# Shares of the junction-to-ambient resistance in a cold-plate-cooled GPU

## 1. Premises and dimensions

I describe the package as a connected network of isothermal nodes joined by $M$ edges, in steady state. Edge $i$ carries the heat flow $q_i=G_i\Delta T_i$, where $\Delta T_i$ is the temperature difference between its ends. The conductance $G_i=1/r_i$ is positive and independent of temperature and of the direction of flow. One node is the ambient, and every external edge, to coolant or to air, ends on it. I measure the node temperatures $\theta$ from the ambient. A power $P$ enters at a single node, the junction J, and I define $R\equiv R_{JA}=\theta_J/P$ at that same node.

The $M+2$ quantities $\theta_J$, $P$ and $G_i$ contain two independent dimensions, power and temperature. By Buckingham's theorem they form $M$ dimensionless groups. With one conductance chosen as the reference $G_{\rm ref}$, I take these to be $G_{\rm ref}\theta_J/P$ and the $M-1$ conductance ratios, so that

$$R=\frac{1}{G_{\rm ref}}\,f\!\left(\left\{\frac{G_i}{G_{\rm ref}}\right\}\right).$$

The power drops out, and $R$ is homogeneous of degree $-1$ in the conductances. I define the **share** of edge $i$ as

$$s_i=-\frac{\partial R}{\partial\ln G_i},$$

with all other conductances fixed. A share has the dimension of a resistance. Euler's theorem for homogeneous functions gives $\sum_i s_i=R$. The sum has to include the external edges, because the homogeneity holds when all conductances are scaled together.

## 2. The shares from the temperature field

Let $\mathbf b_i$ be the column vector with $+1$ at one end of edge $i$ and $-1$ at the other, with the ambient entry omitted. Then $\Delta T_i=\mathbf b_i^{\mathsf T}\boldsymbol\theta$. With $\mathbf e$ the unit vector of the junction, the heat balance at the nodes is

$$\mathbf K\boldsymbol\theta=P\mathbf e,\qquad \mathbf K=\sum_i G_i\,\mathbf b_i\mathbf b_i^{\mathsf T}.$$

The matrix $\mathbf K$ is symmetric, and $\boldsymbol\theta^{\mathsf T}\mathbf K\boldsymbol\theta=\sum_iG_i(\Delta T_i)^2$. In a connected network this form is positive unless every node is at ambient temperature. Hence $\mathbf K$ is positive definite and $R=\mathbf e^{\mathsf T}\mathbf K^{-1}\mathbf e$.

Differentiating the inverse and using its symmetry, I get

$$\frac{\partial R}{\partial G_i}=-\mathbf e^{\mathsf T}\mathbf K^{-1}\mathbf b_i\mathbf b_i^{\mathsf T}\mathbf K^{-1}\mathbf e=-\left(\frac{\Delta T_i}{P}\right)^2 .$$

The heat balance also gives $\boldsymbol\theta^{\mathsf T}\mathbf K\boldsymbol\theta=P\theta_J=P^2R$. Together these are the sum rule:

$$\boxed{\,s_i=\frac{G_i(\Delta T_i)^2}{P^2}\ge 0,\qquad \sum_i s_i=R\,}\tag{1}$$

Since no share is negative, raising a conductance cannot raise $R$. Two equivalent forms are

$$s_i=\left(\frac{q_i}{P}\right)^2r_i,\qquad \frac{s_i}{R}=\frac{q_i}{P}\,\frac{\Delta T_i}{\theta_J}.$$

An edge thus enters the budget with its resistance weighted by the square of the fraction of the heat that it carries. For a design parameter $x$ that acts on several edges, the chain rule gives

$$-\frac{\partial R}{\partial\ln x}=\sum_i n_is_i,\qquad n_i=\frac{\partial\ln G_i}{\partial\ln x}.\tag{2}$$

## 3. One conductance from zero to infinity

I replace one $G_i$ by $\lambda G_i$, which adds $(\lambda-1)G_i\mathbf b_i\mathbf b_i^{\mathsf T}$ to $\mathbf K$. The Sherman–Morrison formula gives

$$R(\lambda)=R-\frac{(\lambda-1)\,s_i}{1+(\lambda-1)\beta_i},\qquad \beta_i=G_iz_i,\quad z_i=\mathbf b_i^{\mathsf T}\mathbf K^{-1}\mathbf b_i.\tag{3}$$

Here $R$, $s_i$ and $\beta_i$ refer to $\lambda=1$, and $z_i>0$ is the resistance of the whole network between the two ends of the edge. To bound $\beta_i$ I put $\mathbf y=\mathbf K^{-1}\mathbf b_i$ and keep one term of the quadratic form: $z_i=\mathbf y^{\mathsf T}\mathbf K\mathbf y\ge G_iz_i^2$. Therefore $0<\beta_i\le1$.

Equation (3) rearranges to

$$R(\lambda)=R_\infty+\frac{s_i/\beta_i^2}{\lambda+\lambda_*},\qquad R_\infty=R-\frac{s_i}{\beta_i},\qquad \lambda_*=\frac{1-\beta_i}{\beta_i}.$$

For $\beta_i=1$ this is $R_\infty+s_i/\lambda$ at every $\lambda$. For $\beta_i<1$ there are two regimes.

**Large conductance, $\lambda\gg\lambda_*$.** The edge approaches a short circuit:

$$R(\lambda)=R_\infty+\frac{s_i}{\beta_i^2\lambda}\left(1-\frac{\lambda_*}{\lambda}+\dots\right).$$

The most that improving this edge can remove from $R$ is $s_i/\beta_i$.

**Small conductance, $\lambda\ll\lambda_*$.** The heat goes around the edge:

$$R(\lambda)=R_0-\frac{s_i\lambda}{(1-\beta_i)^2}\left(1-\frac{\lambda}{\lambda_*}+\dots\right),\qquad R_0=R+\frac{s_i}{1-\beta_i}.$$

**Crossover.** The share at the scaled conductance is

$$-\frac{dR(\lambda)}{d\ln\lambda}=\frac{R_0-R_\infty}{4\cosh^2\!\left[\tfrac12\ln(\lambda/\lambda_*)\right]}.\tag{4}$$

It rises as $\lambda$, peaks at $\lambda_*$ with the value $(R_0-R_\infty)/4$, and falls as $1/\lambda$. At the peak the edge has the conductance $\lambda_*G_i=1/z_i-G_i$, which is that of the rest of the network between its ends. A small share can therefore belong to a very good edge or to a very poor one, and $\lambda_*$ tells the two apart.

## 4. The GPU model

I load the junction with $P=$ 700 W. The top path consists of six edges in series: die (d), first interface (1), lid (l), second interface (2), cold-plate base (p) and coolant (c). One more edge (b) bypasses them, running from the junction through the board to air at the coolant inlet temperature.

All the following parameters are assumed round values, and every number derived from them is the model's.

| Part | Assumed parameters |
|---|---|
| Die | area $A=$ 800 mm², thickness $t_d=$ 0.6 mm, conductivity $k_d=$ 120 W/(m K) |
| Both interfaces | conductivity $k=$ 5 W/(m K); contact resistance of the two faces together $\rho=$ 4 mm² K/W |
| First interface | area $A_1=A$, thickness $t_1=$ 50 µm |
| Second interface | area $A_2=$ 2500 mm², thickness $t_2=$ 80 µm |
| Lid and plate base | lumped resistances $r_l=$ 5 mK/W and $r_p=$ 3 mK/W |
| Coolant | wall-to-fluid conductance $H=$ 80 W/K, mass flow $\dot m=$ 25 g/s, specific heat $c_p=$ 4000 J/(kg K) |
| Bypass | $G_b=$ 1 W/K |

I take the conduction through the die and the interfaces as one-dimensional, so $r_d=t_d/(k_dA)$ and $r_j=(t_j/k+\rho)/A_j$ for $j=1,2$.

To use Eq. (1) I have to reduce the moving coolant to an edge. I assume an isothermal channel wall at $\theta_w$, a uniformly distributed $H$ that is independent of the flow, and no axial conduction or viscous heating in the fluid. With the capacity rate $C=\dot mc_p$ and the fractional distance $\xi$ along the channel, the mixed-mean fluid temperature obeys

$$C\,\frac{d\theta_f}{d\xi}=H(\theta_w-\theta_f),\qquad \theta_f(0)=0.$$

The solution is $\theta_f=\theta_w(1-e^{-N\xi})$ with $N=H/C$. The fluid removes the heat $C\theta_f(1)$, which is proportional to $\theta_w$. It therefore acts as an edge from the wall to the inlet temperature, with

$$G_c=\frac1{r_c}=C\left(1-e^{-N}\right).\tag{5}$$

I collect the interfaces into $r_I=r_1+r_2$, the solids into $r_s=r_d+r_l+r_p$, and the whole top path into $r_t=r_s+r_I+r_c$. The five quantities $r_I$, $r_s$, $H$, $C$ and $G_b$ leave four dimensionless groups:

$$\sigma=\frac{r_s}{r_I},\qquad \gamma=Hr_I,\qquad N=\frac HC,\qquad \epsilon=G_br_t .$$

In these variables

$$R=\frac{r_t}{1+\epsilon}=\frac{r_I}{1+\epsilon}\left[1+\sigma+\frac{N}{\gamma\,(1-e^{-N})}\right].$$

The top path carries the fraction $\phi=1/(1+\epsilon)$ of the power. Equation (1) then gives, for each top edge $k$ and for the bypass,

$$s_k=\phi^2r_k,\qquad s_b=G_bR^2=\epsilon\,\phi^2r_t.\tag{6}$$

These add to $\phi^2r_t(1+\epsilon)=R$, as required.

At the operating point $\sigma=$ 0.559, $\gamma=$ 2.04, $N=$ 0.800 and $\epsilon=$ 0.0579. The resistance is $R=$ 54.7 mK/W, and the junction lies 38.3 K above the inlet.

| Edge | $r_i$ (mK/W) | $\Delta T_i$ (K) | $s_i$ (mK/W) | $s_i/R$ (%) |
|---|---|---|---|---|
| Die | 6.25 | 4.14 | 5.58 | 10.2 |
| First interface | 17.5 | 11.6 | 15.6 | 28.6 |
| Lid | 5 | 3.31 | 4.47 | 8.16 |
| Second interface | 8 | 5.29 | 7.15 | 13.1 |
| Plate base | 3 | 1.99 | 2.68 | 4.90 |
| Coolant | 18.2 | 12.0 | 16.2 | 29.6 |
| Bypass | 1000 | 38.3 | 3.00 | 5.47 |
| Sum | | | 54.7 | 100 |

The coolant has the largest single share. The two interfaces together exceed it, with $s_I=s_1+s_2=$ 22.8 mK/W.

## 5. Limits of the bypass

For a weak bypass, $\epsilon\ll1$, Eq. (6) expands to

$$R=r_t(1-\epsilon+\dots),\qquad s_k=r_k(1-2\epsilon+\dots).$$

The shares of the top edges tend to their series resistances, with a relative correction twice that of $R$. For a strong bypass, $\epsilon\gg1$,

$$R=\frac1{G_b}\left(1-\frac1\epsilon+\dots\right),\qquad s_k=\frac{r_k}{\epsilon^2}\left(1-\frac2\epsilon+\dots\right).$$

The bypass holds the fraction $\epsilon/(1+\epsilon)$ of the budget. It reaches one half at $\epsilon=1$, which in the model needs $G_b=$ 17.3 W/K.

The rest of the network, seen from the ends of a top edge, is the remaining chain in series with the bypass. Its crossover is thus $\lambda_*=r_k/(r_t-r_k+1/G_b)$, which is 0.0168 for the first interface and 0.0175 for the coolant. Both edges operate on the large-conductance side of the peak in Eq. (4). The bypass has $\lambda_*=1/\epsilon=$ 17.3 and operates on the small-conductance side.

The factor $\phi^2$ is common to all top edges, so

$$\frac{s_I}{s_c}=\frac{r_I}{r_c}=\gamma\,\frac{1-e^{-N}}{N}.\tag{7}$$

The comparison between interfaces and coolant depends on $\gamma$ and $N$ and is independent of $\sigma$ and $\epsilon$.

## 6. Limits of the interfaces

**Thickness.** The conductivity and the contact resistance define a length $t_*=k\rho=$ 20 µm. With $\tau=t_j/t_*$ the resistance is $r_j=(\rho/A_j)(1+\tau)$, and Eq. (2) splits the share into a bulk part and a contact part:

$$s_j^{\rm bulk}=\frac{\partial R}{\partial\ln t_j}=s_j\frac{\tau}{1+\tau},\qquad s_j^{\rm contact}=\frac{s_j}{1+\tau}.$$

In a thin layer the bulk fraction is $\tau-\tau^2+\dots$, and the resistance tends to the floor $\rho/A_j$. In a thick layer the bulk fraction is $1-1/\tau+\dots$, and the resistance grows as $t_j/(kA_j)$. The crossover is at $\tau=1$. The model has $\tau=$ 2.50 for the first interface and 4 for the second, so the bulk part is the larger in both.

Thinning the first interface makes $s_I$ equal to $s_c$ at

$$t_{1\times}=k\left[A(r_c-r_2)-\rho\right],$$

provided that $r_c>r_2+\rho/A$. The model meets this condition, with $t_{1\times}=$ 20.6 µm.

**Die area.** I vary $A$ with the lid, the second interface and the cold plate fixed. Then $r_t=a/A+r_0$, where $a=t_d/k_d+t_1/k+\rho$ and $r_0=r_l+r_2+r_p+r_c$. The die and the first interface both have $n_i=1$ in Eq. (2), so

$$-\frac{\partial R}{\partial\ln A}=s_d+s_1=\frac{\phi^2r_t}{1+A/A_*},\qquad A_*=\frac a{r_0}.$$

For a small die these two edges hold the fraction $1-A/A_*+\dots$ of the top-path share $\phi^2r_t$. For a large die they hold $(A_*/A)(1-A_*/A+\dots)$. The crossover lies at $A_*=$ 556 mm², below the assumed area. The coolant overtakes the two interfaces when the area exceeds $A_\times=(t_1/k+\rho)/(r_c-r_2)=$ 1378 mm².

## 7. Limits of the coolant

The conductance in Eq. (5) is homogeneous of degree one in $H$ and $C$, so its two logarithmic derivatives add to one. Equation (2) then divides the coolant share into a film part $s_H=-\partial R/\partial\ln H$ and a flow part $s_C=-\partial R/\partial\ln C$:

$$s_H=w\,s_c,\qquad s_C=(1-w)\,s_c,\qquad w=\frac{N}{e^N-1}.\tag{8}$$

The power series of $(e^N-1)/N$ starts at one and has positive coefficients, so $w$ falls monotonically from 1 to 0. Both parts are positive, and the sum rule holds with $s_c$ replaced by the pair. In the expansions below I keep $\phi$ as an unexpanded factor.

**Fast flow or weak film, $N\ll1$.** From $N/(1-e^{-N})=1+N/2+N^2/12+O(N^4)$ I obtain

$$r_c=\frac1H+\frac1{2C}+\frac{H}{12C^2}+\dots,$$

$$s_H=\frac{\phi^2}{H}\left(1-\frac{N^2}{12}+\dots\right),\qquad s_C=\frac{\phi^2}{2C}\left(1+\frac N3+\dots\right).$$

The film sets the floor $1/H$, and the flow share vanishes as $1/C$. At the operating point the three terms give $r_c=$ 18.17 mK/W, against 18.16 mK/W from Eq. (5).

**Slow flow or strong film, $N\gg1$.** Expanding in $e^{-N}$ gives

$$r_c=\frac1C\left(1+e^{-N}+\dots\right),$$

$$s_H=\frac{\phi^2}{C}Ne^{-N}\left(1+2e^{-N}+\dots\right),\qquad s_C=\frac{\phi^2}{C}\left[1-(N-1)e^{-N}+\dots\right].$$

The outlet temperature approaches the wall temperature, and the film share is exponentially small. As $C\to0$ the heat moves to the bypass and $\phi\simeq C/G_b$. The coolant share then vanishes as $C/G_b^2$, which is the small-conductance branch of Eq. (4).

**Crossover.** The two parts are equal when $w=1/2$, or $e^N=1+2N$. The positive root is $N_*=$ 1.256, which corresponds to a flow of 15.9 g/s in the model. The assumed flow is higher, and the film part is the larger: $s_H=$ 10.6 mK/W against $s_C=$ 5.63 mK/W.

## 8. Where interfaces and coolant change places

By Eq. (7), the shares $s_I$ and $s_c$ are equal on the curve

$$\gamma=\frac{N}{1-e^{-N}}.\tag{9}$$

The reciprocal of the right side is $\int_0^1e^{-N\xi}\,d\xi$, so the right side rises monotonically from 1 to infinity. For $\gamma\le1$ the coolant therefore has the larger share at every finite flow. For $\gamma>1$ there is one crossover, and the interfaces have the larger share at flows above it.

To solve Eq. (9) I write it as $(N-\gamma)e^{N-\gamma}=-\gamma e^{-\gamma}$. The lower real branch of the Lambert function returns $N=0$, a root introduced by clearing the denominator. The principal branch $W_0$ gives

$$N_\times=\gamma+W_0\!\left(-\gamma e^{-\gamma}\right),\qquad C_\times=\frac{H}{N_\times}.$$

**Near the threshold.** With $\delta=\gamma-1\ll1$, Eq. (9) reads $\delta=N/2+N^2/12+\dots$. Inversion gives $N_\times=2\delta-\tfrac23\delta^2+\dots$, and so

$$C_\times=\frac{H}{2\delta}\left(1+\frac\delta3+\dots\right).$$

The crossover flow diverges as the interface resistance falls to the film floor $1/H$.

**Far above the threshold.** For $\gamma\gg1$, one iteration of $N=\gamma(1-e^{-N})$ from $N=\gamma$ gives

$$C_\times=\frac1{r_I}\left(1+e^{-\gamma}+\dots\right).$$

Here the crossover flow is set by the interfaces, and $H$ enters through an exponentially small correction. The model lies at $N_\times=$ 1.65, a flow of 12.1 g/s.

**Varying the film at fixed flow.** Solving $r_c=r_I$ for $H$ gives

$$H_\times=-C\ln\!\left(1-\frac1{Cr_I}\right),$$

which requires $Cr_I>1$. It diverges logarithmically at that threshold and tends to $r_I^{-1}[1+1/(2Cr_I)+\dots]$ for large $Cr_I$. The model has $Cr_I=$ 2.55 and $H_\times=$ 49.8 W/K.

**Interfaces against the flow part.** A change of flow acts through $s_C$, so I also solve $s_C=s_I$, which is

$$\gamma=\frac{N\,[1-w(N)]}{1-e^{-N}}.$$

The right side is a product of two positive increasing functions and runs from zero to infinity, so there is one root for every $\gamma>0$. In the model it is $N=$ 2.43, a flow of 8.23 g/s. Below this flow, a small relative increase of $\dot m$ lowers $R$ more than the same relative increase of both interface conductances. Between 8.23 and 12.1 g/s the coolant still has the larger share, but improving the interfaces gains more than raising the flow in the same proportion.

The shares $s_I$ and $s_c$, with the parts $s_C$ and $s_H$ of the latter, are plotted against the coolant flow at $H=$ 80 W/K and $\gamma=$ 2.04, with the solids and the bypass fixed. As the flow rises, $s_C$ falls below $s_I$ at 8.23 g/s, the whole coolant share does so at 12.1 g/s, and $s_C$ falls below $s_H$ at 15.9 g/s. At high flow $s_c$ levels off toward the film floor $\phi^2/H$, while $s_I$ changes throughout only by the factor $\phi^2$.

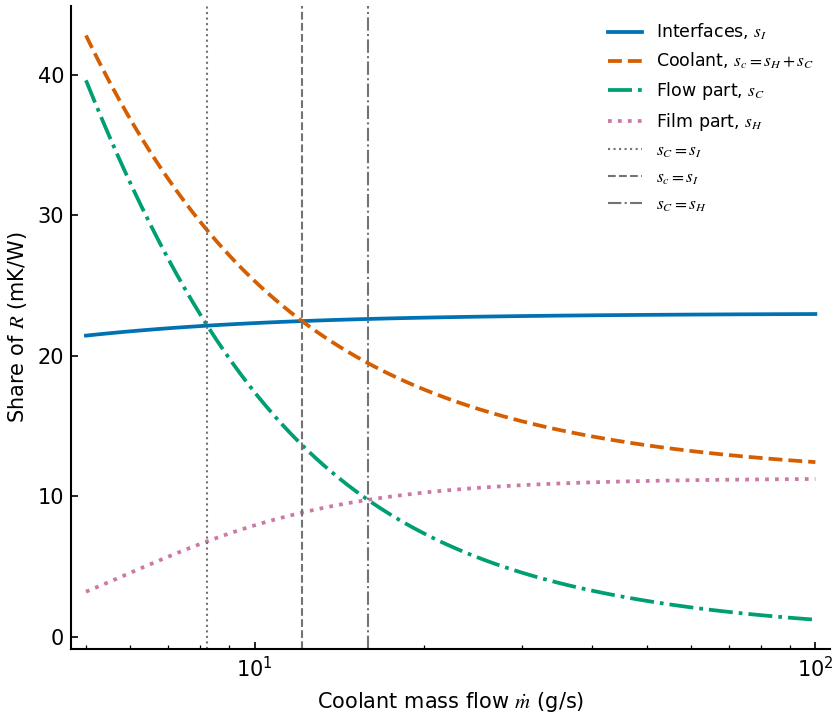

## 9. Finite changes

The shares also bound the result of changing many edges at once. I let $G_i'=\lambda_iG_i$ with all $\lambda_i>0$ and mark the new solution with primes. Multiplying each heat balance by the other temperature vector gives

$$\sum_i\lambda_iG_i\,\Delta T_i\,\Delta T_i'=P^2R,\qquad \sum_iG_i\,\Delta T_i\,\Delta T_i'=P^2R'.$$

The sum rule for the new network is $\sum_i\lambda_iG_i(\Delta T_i')^2=P^2R'$. The Cauchy–Schwarz inequality turns the first relation into $R^2\le R'\sum_i\lambda_is_i$ and the second into $R'^2\le R'\sum_is_i/\lambda_i$. Hence

$$\frac{R^2}{\sum_i\lambda_is_i}\le R'\le\sum_i\frac{s_i}{\lambda_i}.\tag{10}$$

For a common factor $\lambda$ both bounds equal $R/\lambda$, the scaling of Section 1. For doubling both interface conductances in the model they are 38.7 and 43.3 mK/W, and the network gives $R'=$ 43.2 mK/W.

For any change that lowers $r_t$ by $\Delta r$, subtracting the two values of $r_t/(1+G_br_t)$ gives the fall in junction temperature,

$$\theta_J-\theta_J'=\frac{P\,\Delta r}{(1+\epsilon)(1+\epsilon-G_b\Delta r)}.$$

I evaluate this for five quantities, changing one at a time.

| Quantity raised | Share (mK/W) | Fall on doubling (K) | Fall in the infinite limit (K) |
|---|---|---|---|
| First interface, $G_1$ | 15.6 | 5.52 | 11.1 |
| Its inverse thickness, $1/t_1$ | 11.2 | 3.93 | 7.91 |
| Film conductance, $H$ | 10.6 | 3.54 | 5.14 |
| Second interface, $G_2$ | 7.15 | 2.51 | 5.04 |
| Coolant flow, $\dot m$ | 5.63 | 1.88 | 3.56 |

The gains on doubling fall in the same order as the shares. The coolant edge holds 29.6 % of the model's budget, but its flow part holds 10.3 %, against 41.6 % for the two interfaces. Halving the thickness of the first interface lowers the junction temperature by 3.93 K, which is more than the 3.56 K obtained by raising the flow without limit.